\section*{The count}

I treat the oxide as ionic, with oxygens of charge $-2e$, protons of charge $+e$ and cations of charge $ze$, where $e>0$ is the elementary charge. Following Pauling, I divide each cation's charge equally among its $c$ oxygen neighbours, so that each bond has strength $s=z/c$. I assign each proton wholly to its own oxygen. An oxygen bound to $n$ cations and $m$ protons then carries, in units of $e$,
\begin{equation}
q_m=\frac{nz}{c}+m-2 .
\label{eq:count}
\end{equation}
Each cation enters $c$ bonds, so the $q_m$ of all oxygens add up to the total charge. I write $h=q_1=ns-1$ for the charge of a hydroxyl.

For octahedral Al in Al$_2$O$_3$, $z=3$, $c=6$ and $s=1/2$. Counting the bulk bonds from both ends gives $2c=3n$, hence $n=4$ and $q_0=0$. Surface oxygens with fewer cation neighbours have these charges:
\begin{center}
\begin{tabular}{lcccc}
site & $n$ & O & OH & OH$_2$\\
\hline
terminal & 1 & $-3/2$ & $-1/2$ & $+1/2$\\
doubly bridging & 2 & $-1$ & $0$ & $+1$\\
triply bridging & 3 & $-1/2$ & $+1/2$ & $+3/2$
\end{tabular}
\end{center}

As $ns\to0$, Eq.~\eqref{eq:count} tends to the free-species charge $m-2$, with correction $ns$. The charge changes sign at $n=(2-m)c/z$, which for hydroxyls on octahedral Al is $n=2$. Lowering $c$ by one raises the charge by $nz/[c(c-1)]$, or $(nz/c^2)(1+1/c+\dots)$ at large $c$. Terminal OH on Al thus has $h=-1/2$, $-2/5$ and $-1/4$ for $c=6$, $5$ and $4$.

\section*{Dimensionless groups}

Equation~\eqref{eq:count} contains neither a length nor an energy. I bring these in through three model premises.

First, I let a cation's bond strengths vary with bond length $r$ as $e^{-r/b}$, with their sum held at $z$. Shortening one bond by $\delta$ then enters through $x=\delta/b$.

Second, I treat the group as a conducting sphere of radius $R$, centred on the plane between isotropic media of relative permittivities $\varepsilon_1$ (oxide) and $\varepsilon_2$ (outside). A radial field satisfies the boundary conditions on that plane, and Gauss's law gives its strength as $q_me/[2\pi\varepsilon_0(\varepsilon_1+\varepsilon_2)r^2]$ at distance $r$. Integrating the energy density gives $Uq_m^2/2$, where
\begin{equation}
U=\frac{e^2}{2\pi\varepsilon_0(\varepsilon_1+\varepsilon_2)R},\qquad u=\frac{U}{k_BT}.
\label{eq:u}
\end{equation}
The larger permittivity controls $U$, with a leading relative correction of minus the ratio of the smaller to the larger. The crossover is at $\varepsilon_1=\varepsilon_2$.

Third, I smear $N$ groups per unit area, of mean charge $Qe$, into a sheet. Its countercharge lies on a plane at distance $d$ in the outer medium, and the mean field in the oxide is zero. The sheet potential $\psi=eNQd/(\varepsilon_0\varepsilon_2)$ then gives
\begin{equation}
\frac{e\psi}{k_BT}=gQ,\qquad g=\frac{e^2Nd}{\varepsilon_0\varepsilon_2k_BT}.
\label{eq:g}
\end{equation}
At fixed permittivities both $u$ and $g$ scale as $1/T$, and their ratio is $g/u=2\pi NdR\,(1+\varepsilon_1/\varepsilon_2)$.

\section*{Unequal bonds: the parameter $x$}

I shorten the bond to a terminal hydroxyl by $\delta$ relative to the other $c-1$ bonds, which stay equal to one another. Normalising the strengths to $z$ gives
\begin{equation}
h(x)=\frac{z}{1+(c-1)e^{-x}}-1 .
\label{eq:hx}
\end{equation}
Expanding in $x$, $e^{-x}$ and $e^{x}$ in turn, I find
\begin{equation}
h\simeq
\begin{cases}
z/c-1+z(c-1)x/c^2, & |x|\ll1,\\
z-1-z(c-1)e^{-x}, & x\to+\infty,\\
-1+ze^{x}/(c-1), & x\to-\infty.
\end{cases}
\end{equation}
Pauling's value is the limit $x\to0$, and for octahedral Al the first correction is $5x/12$. For $c>z>1$ the charge changes sign at
\begin{equation}
x_*=\ln\frac{c-1}{z-1},
\end{equation}
which here is $\ln(5/2)$. At that shortening the terminal group has the same charge as a doubly bridging group between undistorted octahedra. From here on I set $x=0$.

\section*{Acceptors and donors: the parameter $u$}

I take isolated sites ($g=0$), each with one state for $m=0$, $1$ and $2$, in equilibrium with a proton reservoir. I assume that the binding free energy apart from $Uq_m^2/2$ is the same for every proton on every site. I add it to the reservoir's chemical potential and call the sum $\mu k_BT$.

The grand-canonical weights are $\exp(m\mu-uq_m^2/2)$. Relative to OH, the weights of OH$_2$ (upper sign) and O (lower sign) are
\begin{equation}
w_\pm=e^{-u/2\pm y},\qquad y=\mu-uh .
\end{equation}
The hydroxyl is therefore the most probable state for $|y|<u/2$. With $K=e^{u/2}$, the mean number of protons it gains is
\begin{equation}
f=\langle m\rangle-1=\frac{2\sinh y}{K+2\cosh y}.
\label{eq:f}
\end{equation}
The slope $df/dy$ equals the variance of $m$ and is positive, so $f$ falls as $h$ rises at fixed $\mu$. This is the ranking: the lower its Pauling charge, the better a hydroxyl accepts protons, and the higher its charge, the better it donates them. The order of acceptors is terminal, doubly bridging, triply bridging, and the order of donors is the reverse.

A group is a net acceptor for $\mu>uh$, so the sign of $h$ decides its role at $\mu=0$. For a solution, $\mu=\mathrm{const}-(\ln10)\,\mathrm{pH}$, and each added cation lowers the pH at which $f=0$ by $us/\ln10$.

For $y\to\pm\infty$, Eq.~\eqref{eq:f} saturates as $f\simeq\pm(1-Ke^{-|y|})$. Near $y=0$ it expands as
\begin{equation}
f=\frac{2y}{K+2}+\frac{K-4}{3(K+2)^2}\,y^3+O(y^5).
\end{equation}
The cubic term changes sign at $K=4$, that is at $u_*=4\ln2$. Above this crossover the slope has a local minimum at $y=0$, and the titration curve splits into two steps.

At $\mu=0$ and small $u$ the response is linear in the charge,
\begin{equation}
f=-\frac{2}{3}\,uh\left(1-\frac{u}{6}\right)+O(u^3).
\end{equation}
At $\mu=0$ and large $u$, I keep the dominant weights and obtain
\begin{equation}
f\simeq
\begin{cases}
e^{-u(1/2-|h|)}, & -1/2<h<0,\\
\tfrac12-\tfrac34e^{-u}, & h=-1/2,\\
1-e^{-u(|h|-1/2)}, & h<-1/2.
\end{cases}
\end{equation}
Positive $h$ follows because $f$ is odd in $h$ at $\mu=0$. Terminal OH on octahedral Al sits on the crossover $h=-1/2$: protonation takes its charge from $-1/2$ to $+1/2$ and leaves the field energy unchanged.

Each titration curve rises in two steps, from O to OH and from OH to OH$_2$, with a plateau near $f=0$ where the hydroxyl dominates. The curves show Eq.~\eqref{eq:f} against $\mu$ for the three sites on octahedral Al at $u=8.11$, the value I obtain below from assumed parameters. Each added cation shifts the curve to higher $\mu$ by $us$, so that at $\mu=0$ the terminal hydroxyl gains about half a proton, the doubly bridging one gains none, and the triply bridging one loses about half a proton.

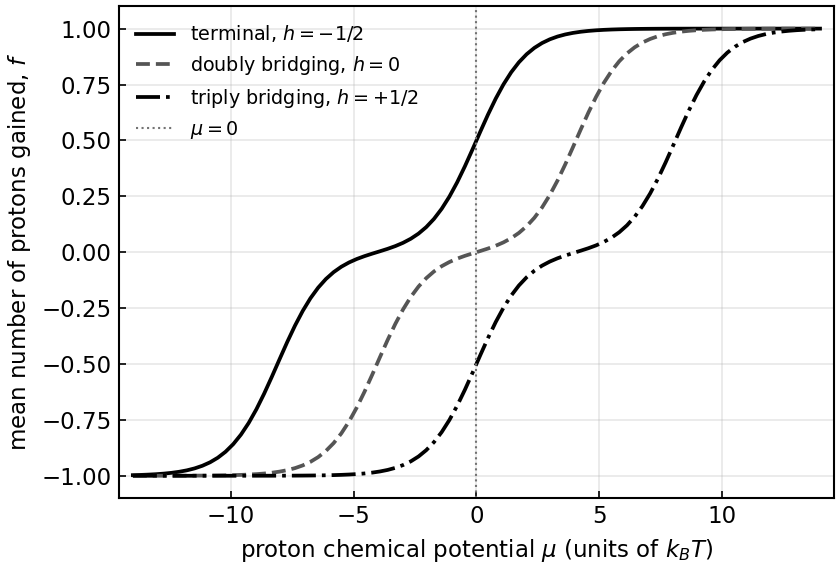

\section*{A layer of terminal groups: the parameter $g$}

For a layer of groups with $h=-1/2$, I replace $\mu$ by $\nu=\mu-gQ$ in the mean-field approximation. The weights become $w_+=e^{\nu}$ and $w_-=e^{-u-\nu}$. I assume $w_-\ll\min(1,w_+)$ and drop the bare oxygen, which leaves $Q=\tfrac12\tanh(\nu/2)$, or
\begin{equation}
\mu=gQ+2\,\mathrm{artanh}\,2Q=(g+4)Q+\frac{16}{3}Q^3+O(Q^5).
\label{eq:iso}
\end{equation}
The dropped weight is $w_-=e^{-u}(1-2Q)/(1+2Q)$.

In the linear term, the 4 comes from the entropy of mixing OH with OH$_2$, and $g$ comes from the sheet potential. They are equal at $g=4$, which defines the crossover density
\begin{equation}
N_*=\frac{4\varepsilon_0\varepsilon_2k_BT}{e^2d}.
\end{equation}
For small $g$, one iteration about $g=0$ gives
\begin{equation}
Q=\frac12\tanh\frac{\mu}{2}\left[1-\frac{g}{4\cosh^2(\mu/2)}\right]+O(g^2).
\end{equation}
For large $g$ at fixed $p=\mu/g$ with $|p|<1/2$, one iteration about $Q=p$ gives
\begin{equation}
Q=p-\frac{2}{g}\,\mathrm{artanh}\,2p+O(g^{-2}).
\label{eq:largeg}
\end{equation}
The leading term $p=\mu/g$ is the charge of the capacitor formed by the sheet and its countercharge.

\section*{Numbers for terminal OH on octahedral Al}

The count gives $h=-1/2$, while the numbers below rest on assumed parameters and belong to the model.

With an assumed $b=0.04$ nm, the sign change requires a shortening of $0.0367$ nm. An assumed shortening of $0.01$ nm gives $h=-0.387$ from Eq.~\eqref{eq:hx}, against $-0.396$ to first order.

I take $T=300$ K and assume $R=0.15$ nm and $\varepsilon_2=80$. For $\varepsilon_1$ I use $11.614$, the static value for corundum along its hexagonal axis (compiled value, Stokey 2021), and assume it isotropic. Equation~\eqref{eq:u} gives $U=0.210$ eV and $u=8.11$, above $u_*=2.77$. The crossover would be reached at $R=0.439$ nm. Vacuum outside would raise $u$ to $58.9$.

With $\varepsilon_2=80$, the curves for successive $n$ lie $1.76$ pH units apart. At $\mu=0$ the terminal hydroxyl gains $f=0.4998$ protons, the doubly bridging one gains none, and the triply bridging one loses $0.4998$. A terminal hydroxyl on tetrahedral Al gains $0.114$.

For the layer I assume $d=0.5$ nm and one terminal group per area $\sqrt3a^2/2$ of the basal cell, with $a=4.7589$~\AA{} for corundum (compiled value, Lallet 2009). Then $N=5.10$ nm$^{-2}$ exceeds $N_*=0.914$ nm$^{-2}$, and Eq.~\eqref{eq:g} gives $g=22.3$. At $\mu=4$, Eq.~\eqref{eq:iso} yields $Q=0.151$ with a dropped weight $w_-=1.6 \times 10^{-4}$, and the large-$g$ form \eqref{eq:largeg} yields $0.146$. Isolated groups would reach $Q=0.482$ at the same $\mu$. Near neutrality the sheet potential reduces the slope $dQ/d\mu$ by the factor $1+g/4=6.58$.